\section*{Radiatively damped polarisability, optical theorem and unitarity limit}

Conservation of energy ties the imaginary part of the polarisability of a point dipole to its modulus. It thereby bounds the cross-section of the dipole by a quantity that depends on the wavelength alone.

\subsection*{Premises and conventions}

SI units are used. A monochromatic quantity with complex amplitude $X$ has the real value $\mathrm{Re}(Xe^{-i\omega t})$, with $\omega>0$ and $k=\omega/c=2\pi/\lambda$. Powers are averaged over a period, and the dot product implies no complex conjugation. The incident wave is
\begin{equation}\label{eq:inc}
\mathbf E_i=E_0\,\mathbf u\,e^{i\mathbf k\cdot\mathbf r},\qquad
\mathbf H_i=\varepsilon_0c\,\hat{\mathbf k}\times\mathbf E_i ,
\end{equation}
with $\mathbf u^*\cdot\mathbf u=1$ and $\mathbf u\cdot\hat{\mathbf k}=0$. A cross-section is a power divided by the intensity $I=\varepsilon_0c|E_0|^2/2$.

Statements 1 to 3 rest on three premises.
\begin{itemize}
\item[(P1)] The scatterer is at rest at the origin in vacuum. It acts as a point electric dipole of amplitude $\mathbf p$, with current density $\mathbf j=-i\omega\mathbf p\,\delta^3(\mathbf r)$.
\item[(P2)] Its response is stationary, linear and isotropic: $\mathbf p=\alpha(\omega)E_0\mathbf u$. The polarisability $\alpha$ thus refers to the incident field, which excludes the field of the dipole itself.
\item[(P3)] It is passive: the net power $P_{\rm abs}$ that the total field carries into a surface enclosing it is not negative. It is called lossless when $P_{\rm abs}=0$.
\end{itemize}
Statement 4 concerns an atom and rests on three further premises, which replace (P2) and (P3).
\begin{itemize}
\item[(A1)] The atom is at rest in free space. It has a lower and an upper level of angular momenta $J$ and $J'$ and of opposite parity, each degenerate in its magnetic quantum number, separated by $\hbar\omega_0$ and connected by the interaction $-\mathbf d\cdot\mathbf E$, where $\mathbf d$ is the dipole operator. The line is closed: the lower level is stable, the upper level decays to it by spontaneous emission at a rate $\Gamma$, and there is no other decay or broadening.
\item[(A2)] Both $\Gamma/\omega_0$ and $|\omega-\omega_0|/\omega_0$ are small, and results are taken to leading order in them. The rotating-wave and Weisskopf--Wigner (Markov) approximations are made, the radiative level shift is included in $\omega_0$, and $k$ is replaced in prefactors by $k_0=\omega_0/c=2\pi/\lambda_0$.
\item[(A3)] Amplitudes are taken to first order in $E_0$. The illumination lasts long compared with $1/\Gamma$, but is so weak that the probability of having scattered a photon stays small. An unpolarised atom is an incoherent mixture of the lower sublevels with equal weights $1/(2J+1)$.
\end{itemize}

\subsection*{Statements}

\paragraph{1. Optical theorem.} The extinction and scattering cross-sections are
\begin{equation}\label{eq:sigmas}
\sigma_{\rm ext}=\frac{k}{\varepsilon_0}\,\mathrm{Im}\,\alpha ,\qquad
\sigma_{\rm sca}=\frac{k^4|\alpha|^2}{6\pi\varepsilon_0^2},
\end{equation}
and the absorption cross-section is their difference. Hence
\begin{equation}\label{eq:optical}
\mathrm{Im}\,\alpha\;\ge\;\frac{k^3}{6\pi\varepsilon_0}\,|\alpha|^2 ,
\end{equation}
with equality for a lossless scatterer.

\paragraph{2. Radiatively damped polarisability.} The general solution of the equality in \eqref{eq:optical} is
\begin{equation}\label{eq:damped}
\alpha=\frac{\alpha_0}{1-ik^3\alpha_0/(6\pi\varepsilon_0)},
\end{equation}
where $\alpha_0(\omega)$ is real and the limit $1/\alpha_0=0$ is included.

\paragraph{3. Unitarity limit.} For a passive scatterer
\begin{equation}\label{eq:limit}
\sigma_{\rm sca}\le\sigma_{\rm ext}\le\sigma_{\max}=\frac{6\pi}{k^2}=\frac{3\lambda^2}{2\pi}.
\end{equation}
The value $\sigma_{\max}$ is reached by a lossless scatterer at a frequency where $1/\alpha_0=0$.

\paragraph{4. Closed atomic line.} An unpolarised atom has, for any polarisation of the light, the extinction cross-section
\begin{equation}\label{eq:line}
\bar\sigma(\omega)=\frac{\lambda_0^2}{2\pi}\,\frac{2J'+1}{2J+1}\,\mathcal L(\omega-\omega_0),\qquad
\mathcal L(x)=\frac{1}{1+4x^2/\Gamma^2}.
\end{equation}
On resonance $\mathcal L=1$, and the cross-section is independent of the strength of the transition. All of the extinguished power is re-emitted as light.

\subsection*{Proof of the optical theorem}

The total field is the sum of the incident field and the outgoing field $(\mathbf E_s,\mathbf H_s)$ of the dipole. Its mean Poynting vector $\frac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$ splits into an incident, a scattered and an interference term, whose fluxes through a sphere about the origin are found in turn. The incident term is the constant vector $I\hat{\mathbf k}$ and has no net flux.

\paragraph{Scattered term.} In the direction $\mathbf n=\mathbf r/r$ the retarded field of the dipole is, up to terms of order $r^{-2}$,
\begin{equation}\label{eq:far}
\mathbf E_s=\frac{k^2}{4\pi\varepsilon_0}\,[\mathbf p-\mathbf n(\mathbf n\cdot\mathbf p)]\,\frac{e^{ikr}}{r},\qquad
\mathbf H_s=\varepsilon_0c\,\mathbf n\times\mathbf E_s .
\end{equation}
There are no sources outside the origin, so the flux is independent of the radius and may be evaluated for $r\to\infty$. By isotropy $\int n_in_j\,d\Omega=(4\pi/3)\delta_{ij}$, and therefore
\begin{equation}\label{eq:angular}
\int(\delta_{ij}-n_in_j)\,d\Omega=\frac{8\pi}{3}\,\delta_{ij}.
\end{equation}
Since $|\mathbf p-\mathbf n(\mathbf n\cdot\mathbf p)|^2=\sum_{ij}p_i^*(\delta_{ij}-n_in_j)p_j$, the scattered power is
\begin{equation}\label{eq:Psca}
P_{\rm sca}=\frac{\varepsilon_0c}{2}\left(\frac{k^2}{4\pi\varepsilon_0}\right)^{2}\frac{8\pi}{3}\,|\mathbf p|^2
=\frac{\omega k^3|\mathbf p|^2}{12\pi\varepsilon_0}.
\end{equation}

\paragraph{Interference term.} Both fields obey $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, while $\nabla\times\mathbf H_i=-i\omega\varepsilon_0\mathbf E_i$ and $\nabla\times\mathbf H_s=-i\omega\varepsilon_0\mathbf E_s+\mathbf j$. The identity $\nabla\cdot(\mathbf a\times\mathbf b)=\mathbf b\cdot\nabla\times\mathbf a-\mathbf a\cdot\nabla\times\mathbf b$ then gives
\begin{equation}\label{eq:div}
\begin{split}
\nabla\cdot(\mathbf E_i\times\mathbf H_s^*+\mathbf E_s\times\mathbf H_i^*)
={}&2i\omega\mu_0\,\mathrm{Re}(\mathbf H_i\cdot\mathbf H_s^*)\\
&-2i\omega\varepsilon_0\,\mathrm{Re}(\mathbf E_i\cdot\mathbf E_s^*)-\mathbf E_i\cdot\mathbf j^* .
\end{split}
\end{equation}
Each product contains one smooth incident field, so the equation holds at the origin too, in the sense of distributions. The first two terms on the right are imaginary and drop out of the real part. By Gauss's theorem, with $\mathbf j^*=i\omega\mathbf p^*\delta^3(\mathbf r)$, the outward interference flux is $-\frac12\mathrm{Re}(i\omega E_0\,\mathbf u\cdot\mathbf p^*)$. Its negative is the power taken from the incident wave, the extinguished power
\begin{equation}\label{eq:Pext}
P_{\rm ext}=\frac{\omega}{2}\,\mathrm{Im}\,(E_0^*\,\mathbf u^*\cdot\mathbf p).
\end{equation}

\paragraph{Balance.} The three fluxes add up to the net outward flux $-P_{\rm abs}$, so that
\begin{equation}\label{eq:balance}
P_{\rm ext}=P_{\rm sca}+P_{\rm abs}.
\end{equation}
With (P2), $P_{\rm ext}=\frac12\omega|E_0|^2\,\mathrm{Im}\,\alpha$ and $|\mathbf p|^2=|\alpha|^2|E_0|^2$. Division of \eqref{eq:Pext} and \eqref{eq:Psca} by $I$ gives \eqref{eq:sigmas}. Premise (P3) turns \eqref{eq:balance} into $\sigma_{\rm ext}\ge\sigma_{\rm sca}$, which is \eqref{eq:optical}, and the two sides are equal when $P_{\rm abs}=0$.

Define the scattering amplitude $\mathbf f$ by $\mathbf E_s\to E_0\,\mathbf f(\mathbf n)\,e^{ikr}/r$. Because $\mathbf u$ is transverse, \eqref{eq:far} gives $\mathbf u^*\cdot\mathbf f(\hat{\mathbf k})=k^2\alpha/(4\pi\varepsilon_0)$ in the forward direction. The extinction cross-section can therefore also be written
\begin{equation}\label{eq:forward}
\sigma_{\rm ext}=\frac{4\pi}{k}\,\mathrm{Im}\,[\mathbf u^*\cdot\mathbf f(\hat{\mathbf k})].
\end{equation}

\subsection*{Proof of the damped form}

For $\alpha\ne0$, divide the equality in \eqref{eq:optical} by $|\alpha|^2$ and use $\mathrm{Im}(1/\alpha)=-\mathrm{Im}\,\alpha/|\alpha|^2$. This fixes the imaginary part of $1/\alpha$ and places no condition on the real part, which is named $1/\alpha_0$:
\begin{equation}\label{eq:inverse}
\frac1\alpha=\frac1{\alpha_0}-\frac{ik^3}{6\pi\varepsilon_0}.
\end{equation}
Inversion gives \eqref{eq:damped}. Each step is reversible, so every real $\alpha_0$ yields a solution, and the remaining solution $\alpha=0$ belongs to $\alpha_0=0$. Energy conservation thus leaves the function $\alpha_0(\omega)$ to be supplied by the internal dynamics of the scatterer.

Multiplying \eqref{eq:inverse} by $\alpha_0\mathbf p$ and using (P2) gives
\begin{equation}\label{eq:reaction}
\mathbf p=\alpha_0\left(E_0\mathbf u+\frac{ik^3}{6\pi\varepsilon_0}\,\mathbf p\right).
\end{equation}
Hence $\alpha_0$ is the response to the incident field plus a field proportional to the dipole itself. Since $(-i\omega)^3=i\omega^3$, this radiation-reaction field equals the third time derivative of the dipole moment divided by $6\pi\varepsilon_0c^3$. Omitting it would leave a real polarisability, which by \eqref{eq:sigmas} scatters power while extinguishing none, in conflict with \eqref{eq:balance} and (P3).

\subsection*{Proof of the unitarity limit}

Introduce the dimensionless amplitudes $A=k^3\alpha/(6\pi\varepsilon_0)$ and $A_0=k^3\alpha_0/(6\pi\varepsilon_0)$. Equations \eqref{eq:sigmas} become
\begin{equation}\label{eq:scaled}
\sigma_{\rm ext}=\frac{6\pi}{k^2}\,\mathrm{Im}\,A,\qquad
\sigma_{\rm sca}=\frac{6\pi}{k^2}\,|A|^2 ,
\end{equation}
and completing the square in their difference gives
\begin{equation}\label{eq:disc}
\sigma_{\rm abs}=\frac{6\pi}{k^2}\left(\frac14-\left|A-\frac i2\right|^2\right).
\end{equation}
Passivity confines $A$ to the disc of radius $1/2$ centred on $i/2$, and lossless scatterers lie on its rim. The largest imaginary part in the disc is $1$, taken at the single point $A=i$. This proves \eqref{eq:limit}. The point $A=i$ lies on the rim, and by \eqref{eq:inverse} it corresponds to $1/\alpha_0=0$. On the whole rim
\begin{equation}\label{eq:rim}
A=\frac{A_0}{1-iA_0},\qquad
\sigma_{\rm ext}=\sigma_{\rm sca}=\sigma_{\max}\,\frac{A_0^2}{1+A_0^2}.
\end{equation}

The bound expresses the unitarity of scattering in the electric-dipole partial wave. To show this, project the total electric field on the angular pattern of the dipole:
\begin{equation}\label{eq:proj}
F(r)=\int[\mathbf u-\mathbf n(\mathbf n\cdot\mathbf u)]^*\cdot\mathbf E(r\mathbf n)\,d\Omega .
\end{equation}
With $w=\mathbf n\cdot\hat{\mathbf k}$, the azimuthal mean of $1-|\mathbf n\cdot\mathbf u|^2$ is $(1+w^2)/2$. The incident wave therefore contributes
\begin{equation}\label{eq:projinc}
\pi E_0\int_{-1}^{1}(1+w^2)\,e^{ikrw}\,dw
=4\pi E_0\left[\frac{\sin kr}{kr}+\frac{\cos kr}{(kr)^2}-\frac{\sin kr}{(kr)^3}\right].
\end{equation}
By \eqref{eq:far} and \eqref{eq:angular}, the scattered wave contributes $4\pi E_0A\,e^{ikr}/(kr)$ at large $r$. Up to terms of order $r^{-2}$ the sum is
\begin{equation}\label{eq:S}
F(r)=\frac{2\pi E_0}{ikr}\left(S\,e^{ikr}-e^{-ikr}\right),\qquad S=1+2iA .
\end{equation}
The scatterer thus leaves the incoming wave unchanged and multiplies the outgoing wave by $S$. Since $|S|^2=1-4(\mathrm{Im}\,A-|A|^2)$, passivity means $|S|\le1$ and absence of loss means $|S|=1$. Writing $S=e^{2i\delta}$ in the lossless case gives $A=e^{i\delta}\sin\delta$, $\tan\delta=A_0$ and $\sigma_{\rm ext}=\sigma_{\max}\sin^2\delta$. The limit is reached at $S=-1$, where the outgoing dipole wave is reversed in sign.

\subsection*{Proof for a closed line}

\paragraph{Sum rules.} Let $\Pi$ and $\Pi'$ project on the lower and the upper level. For a complex vector $\mathbf v$ define the excitation operator $B_{\mathbf v}=\Pi'(\mathbf d\cdot\mathbf v)\Pi$. In the orthonormal spherical basis $\mathbf e_0=\hat{\mathbf z}$, $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, the Wigner--Eckart theorem reads
\begin{equation}\label{eq:WE}
\langle J'M'|\,\mathbf d\cdot\mathbf e_q\,|JM\rangle=D\,C^{J'M'}_{JM,1q},
\end{equation}
where $C$ is a Clebsch--Gordan coefficient. This equation fixes the normalisation of the reduced matrix element $D$. The coefficients obey the orthogonality relations
\begin{equation}\label{eq:CG}
\sum_{M,q}C^{J'M'}_{JM,1q}\,C^{J'M''}_{JM,1q}=\delta_{M'M''},\qquad
\sum_{M,M'}C^{J'M'}_{JM,1q}\,C^{J'M'}_{JM,1q'}=\frac{2J'+1}{3}\,\delta_{qq'} .
\end{equation}
Because $B_{\mathbf v}$ is linear in $\mathbf v$, they translate into
\begin{equation}\label{eq:rules}
\sum_{q}B_{\mathbf e_q}B_{\mathbf e_q}^\dagger=|D|^2\,\Pi',\qquad
\mathrm{Tr}\,(B_{\mathbf v}^\dagger B_{\mathbf u})=\frac{2J'+1}{3}\,|D|^2\;\mathbf v^*\cdot\mathbf u .
\end{equation}
The first sum is unchanged by a unitary change of the three basis vectors, so it holds for any orthonormal triple.

\paragraph{Decay rate.} In a quantisation volume $V$, a mode of frequency $\omega_0$ has the squared single-photon field $\hbar\omega_0/(2\varepsilon_0V)$. The number of modes per unit energy and solid angle is $V\omega_0^2/[(2\pi)^3\hbar c^3]$ for each of the two transverse polarisations $\mathbf v$. In the Weisskopf--Wigner approximation the upper level is damped by the golden-rule matrix
\begin{equation}\label{eq:golden}
\hat\Gamma=\frac{2\pi}{\hbar}\,\frac{\hbar\omega_0}{2\varepsilon_0}\,\frac{\omega_0^2}{(2\pi)^3\hbar c^3}\int d\Omega\sum_{\mathbf v}B_{\mathbf v}B_{\mathbf v}^\dagger ,
\end{equation}
which contains all decay channels because the line is closed. The polarisation sum is $\sum_{\mathbf v}v_iv_j^*=\delta_{ij}-n_in_j$. By \eqref{eq:angular} and the first rule in \eqref{eq:rules}, the integral equals $(8\pi/3)|D|^2\Pi'$, so that
\begin{equation}\label{eq:Gamma}
\hat\Gamma=\Gamma\,\Pi',\qquad\Gamma=\frac{k_0^3|D|^2}{3\pi\varepsilon_0\hbar}.
\end{equation}
All upper sublevels decay at the same rate, and the damping does not mix them.

\paragraph{Driven dipole.} Let the atom start in $|JM\rangle$, taken to have zero energy. To first order in $E_0$, the part of the state with no emitted photon is $|JM\rangle+e^{-i\omega t}|b\rangle$, with $|b\rangle$ in the upper level. The resonant part of the interaction is $-\frac12E_0e^{-i\omega t}B_{\mathbf u}$ plus its adjoint, and the Schr\"odinger equation with the damping \eqref{eq:Gamma} is
\begin{equation}\label{eq:motion}
i\hbar\,\frac{d|b\rangle}{dt}=\hbar\left(\omega_0-\omega-\frac{i\Gamma}{2}\right)|b\rangle-\frac{E_0}{2}\,B_{\mathbf u}|JM\rangle .
\end{equation}
The transient decays as $e^{-\Gamma t/2}$ and leaves
\begin{equation}\label{eq:steady}
|b\rangle=\frac{E_0\,B_{\mathbf u}|JM\rangle}{2\hbar\,(\omega_0-\omega-i\Gamma/2)} .
\end{equation}
The parts of the state that contain a photon are orthogonal to the unperturbed state and do not contribute to $\langle\mathbf d\rangle$ at first order. Thus $\langle\mathbf d\rangle=\mathrm{Re}(\mathbf p_Me^{-i\omega t})$ with $\mathbf p_M=2\langle JM|\mathbf d|b\rangle$, whose component along any unit vector $\mathbf v$ is
\begin{equation}\label{eq:pM}
\mathbf v^*\cdot\mathbf p_M=\frac{E_0\,\langle JM|B_{\mathbf v}^\dagger B_{\mathbf u}|JM\rangle}{\hbar\,(\omega_0-\omega-i\Gamma/2)} .
\end{equation}

\paragraph{Cross-section of one sublevel.} The interference flux is linear in the radiated field, so \eqref{eq:Pext} holds with the expectation value $\mathbf p_M$ in place of $\mathbf p$. Define the relative strength $\eta_M=\langle JM|B_{\mathbf u}^\dagger B_{\mathbf u}|JM\rangle/|D|^2$. Then
\begin{equation}\label{eq:power}
P_{\rm ext}=\frac{\omega\Gamma\,|E_0|^2\,\eta_M|D|^2}{4\hbar\,[(\omega-\omega_0)^2+\Gamma^2/4]}=\hbar\omega\,\Gamma\,\langle b|b\rangle ,
\end{equation}
where the second form follows from \eqref{eq:steady}. It is the photon energy times the rate of spontaneous emission, so all of the extinguished power is re-emitted. Divide by $I$ and eliminate $|D|^2=3\pi\varepsilon_0\hbar\Gamma/k_0^3$ by \eqref{eq:Gamma}:
\begin{equation}\label{eq:sigmaM}
\sigma_M=\frac{3\lambda_0^2}{2\pi}\,\eta_M\,\mathcal L(\omega-\omega_0).
\end{equation}
The dipole strength has cancelled from the peak value because the same $|D|^2$ sets the excitation and the damping.

Choose an orthonormal triple that contains $\mathbf u$. Then $B_{\mathbf u}B_{\mathbf u}^\dagger$ is one of three non-negative operators that add up to $|D|^2\Pi'$, so none of its eigenvalues exceeds $|D|^2$. The operator $B_{\mathbf u}^\dagger B_{\mathbf u}$ has the same non-zero eigenvalues. Hence $\eta_M\le1$, and each sublevel obeys the unitarity limit.

\paragraph{Unpolarised average.} Averaging \eqref{eq:pM} over $M$ turns the matrix element into a trace divided by $2J+1$. By the second rule in \eqref{eq:rules} the averaged dipole is parallel to $\mathbf u$, so it defines a scalar polarisability $\bar\alpha$. In scaled form,
\begin{equation}\label{eq:Abar}
\bar A=\frac{k_0^3\bar\alpha}{6\pi\varepsilon_0}=\bar\eta\,\frac{\Gamma/2}{\omega_0-\omega-i\Gamma/2},\qquad
\bar\eta=\frac{2J'+1}{3(2J+1)} .
\end{equation}
Since $\mathrm{Im}\,\bar A=\bar\eta\,\mathcal L(\omega-\omega_0)$, the first of equations \eqref{eq:scaled} gives \eqref{eq:line}, which proves statement 4.

Equation \eqref{eq:Abar} also gives $|\bar A|^2=\bar\eta\,\mathrm{Im}\,\bar A$. For $J=0$ and $J'=1$ one has $\bar\eta=1$: the atom is a lossless scatterer of the form \eqref{eq:damped}, with
\begin{equation}\label{eq:alpha0}
\alpha_0=\frac{|D|^2}{\hbar\,(\omega_0-\omega)},\qquad A_0=\frac{\Gamma}{2(\omega_0-\omega)},
\end{equation}
and it reaches the unitarity limit at $\omega=\omega_0$. For $J>0$ the selection rule $J'\le J+1$ makes $\bar\eta<1$. The averaged dipole then radiates the fraction $\bar\eta$ of the extinguished power. By \eqref{eq:power} the remainder is emitted too, as light that is not contained in the mean field, and it takes the place of $P_{\rm abs}$ when \eqref{eq:balance} is applied to that field.

\subsection*{Illustration: hydrogen Lyman $\alpha$}

The assumed model is a non-relativistic electron bound by the Coulomb force to a spinless point nucleus with charge $e$ and the proton mass $m_p$. The states retained are $1s$ and $2p$, so the line is closed. All numbers below belong to this model and follow from the fundamental constants.

Let $\alpha_f$ be the fine-structure constant, $m_r=m_em_p/(m_e+m_p)$ the reduced mass and $a=\hbar/(\alpha_fm_rc)$ the corresponding Bohr radius. The levels $-\alpha_f^2m_rc^2/(2n^2)$ give
\begin{equation}\label{eq:omega0}
\hbar\omega_0=\frac38\,\alpha_f^2m_rc^2=10.20\ \mathrm{eV},\qquad
\lambda_0=121.57\ \mathrm{nm}.
\end{equation}

\paragraph{Without electron spin.} The orbital angular momenta make this a line with $J=0$ and $J'=1$, for which the non-zero coefficients in \eqref{eq:WE} equal $1$. The radial functions are $R_{10}=2a^{-3/2}e^{-r/a}$ and $R_{21}=(2\sqrt6)^{-1}a^{-5/2}\,r\,e^{-r/2a}$. With $\mathbf d=-e\mathbf r$ and the angular factor $1/\sqrt3$ of $\cos\theta$ between the $s$ and $p_0$ states,
\begin{equation}\label{eq:D}
|D|=\frac{e}{\sqrt3}\int_0^\infty R_{21}R_{10}\,r^3\,dr
=\frac{ea}{\sqrt{18}}\;4!\left(\frac23\right)^{5}=\frac{2^{15/2}}{3^5}\,ea=0.7449\,ea .
\end{equation}
Inserting this in \eqref{eq:Gamma}, with $e^2=4\pi\varepsilon_0\hbar c\,\alpha_f$ and $k_0a=3\alpha_f/8$, gives
\begin{equation}\label{eq:GammaH}
\Gamma=\left(\frac23\right)^{8}\frac{\alpha_f^5m_rc^2}{\hbar}=6.265 \times 10^{8}\ \mathrm{s^{-1}} .
\end{equation}
The full width at half maximum is $\Gamma/2\pi=99.7$ MHz. The ratios $k_0a=0.00274$ and $\Gamma/\omega_0=4.04 \times 10^{-8}$ are small, as (P1) and (A2) require. On resonance the polarisability is imaginary, with $|\alpha|/(4\pi\varepsilon_0)=3/(2k_0^3)=1.09 \times 10^{4}\ \mathrm{nm^3}$, and
\begin{equation}\label{eq:sigmaH}
\sigma_{\max}=\frac{3\lambda_0^2}{2\pi}=7056\ \mathrm{nm^2},
\end{equation}
which is $8.01 \times 10^{5}$ times the geometrical area $\pi a^2$.

At the detuning $\omega_0-\omega=0.25\,\Gamma$, equation \eqref{eq:alpha0} gives $A_0=2.0$. The undamped $\alpha_0$, inserted in the scattering cross-section of \eqref{eq:sigmas}, would give $2.82 \times 10^{4}\ \mathrm{nm^2}$, above the limit. The damped polarisability gives $5645\ \mathrm{nm^2}$ for both scattering and extinction, by \eqref{eq:rim}.

The plot below shows both scattering cross-sections of this spinless line against the detuning, on logarithmic axes. They agree far in the wing, but the undamped result $\sigma_{\max}A_0^2$ crosses the unitarity limit at $\omega_0-\omega=\Gamma/2$, where $A_0=1$, and diverges towards resonance. The damped result is $\sigma_{\max}/2$ at that detuning and levels off at $\sigma_{\max}=7056\ \mathrm{nm^2}$.

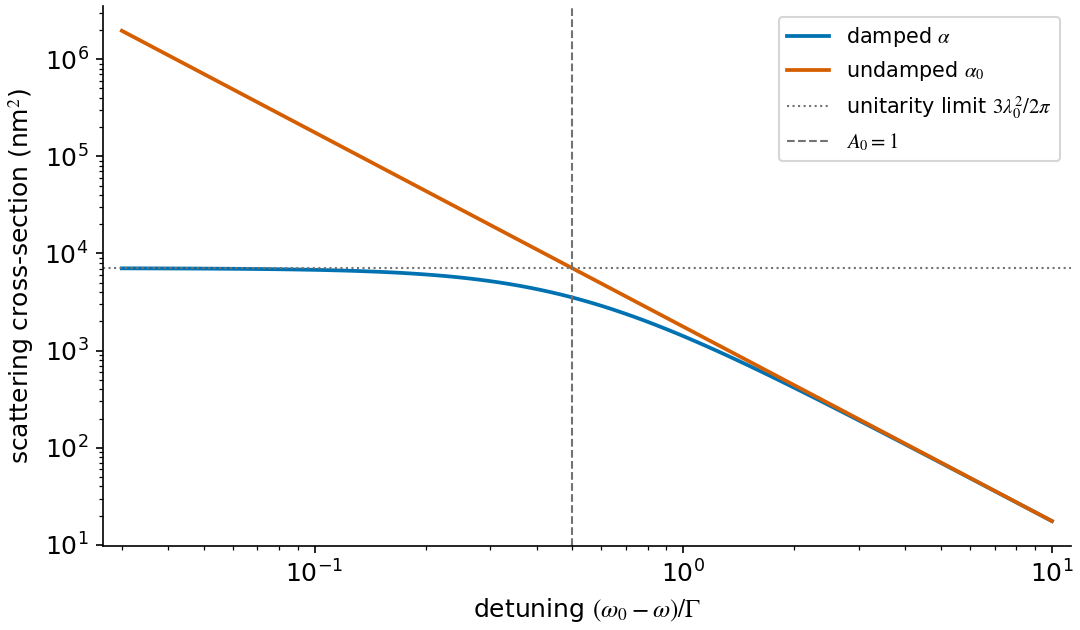

\paragraph{With electron spin.} Add to the model the spin--orbit interaction $e^2\,\mathbf l\cdot\mathbf s/(8\pi\varepsilon_0m_r^2c^2r^3)$, taken to first order, where $\mathbf l$ and $\mathbf s$ are the orbital and spin angular momenta. The lower level now has $J=1/2$. The upper level splits into $J'=3/2$ and $J'=1/2$, on which $\mathbf l\cdot\mathbf s$ equals $\hbar^2/2$ and $-\hbar^2$. With $\int_0^\infty R_{21}^2\,r^{-1}dr=1/(24a^3)$, the two resonance frequencies differ by
\begin{equation}\label{eq:fs}
\omega_{\rm fs}=\omega_{3/2}-\omega_{1/2}=\frac{3\hbar}{2}\,\frac{e^2}{8\pi\varepsilon_0m_r^2c^2}\,\frac{1}{24a^3}=\frac{\alpha_f^4m_rc^2}{32\,\hbar}.
\end{equation}
This gives $\omega_{\rm fs}/2\pi=10.9$ GHz, or $\omega_{\rm fs}=110\,\Gamma$. The ratio $\omega_{\rm fs}/\omega_0=4.44 \times 10^{-6}$ is small, so by (A2) both components have the same $\lambda_0$ in their prefactors.

The dipole operator does not act on the spin, so the first rule in \eqref{eq:rules} holds on the whole $2p$ manifold with the value \eqref{eq:D}. Both components therefore have the rate \eqref{eq:GammaH}, and the damping does not couple them. Equation \eqref{eq:motion} separates into one equation for each $J'$, and the two contributions \eqref{eq:line} add:
\begin{equation}\label{eq:doublet}
\bar\sigma(\omega)=\frac{\lambda_0^2}{2\pi}\left[\mathcal L(\omega-\omega_{1/2})+2\,\mathcal L(\omega-\omega_{3/2})\right].
\end{equation}
At the centre of the weaker component, the wing of the stronger adds the fraction $2\mathcal L(\omega_{\rm fs})=4.2 \times 10^{-5}$; at the centre of the stronger, the weaker adds $\mathcal L(\omega_{\rm fs})/2=1.0 \times 10^{-5}$. The peak cross-sections of the separate components for unpolarised atoms are
\begin{equation}\label{eq:peaks}
\begin{aligned}
1s_{1/2}\to2p_{1/2}:&\qquad\frac{\lambda_0^2}{2\pi}=2352\ \mathrm{nm^2},\\
1s_{1/2}\to2p_{3/2}:&\qquad\frac{\lambda_0^2}{\pi}=4704\ \mathrm{nm^2}.
\end{aligned}
\end{equation}
They are one third and two thirds of the unitarity limit \eqref{eq:sigmaH}.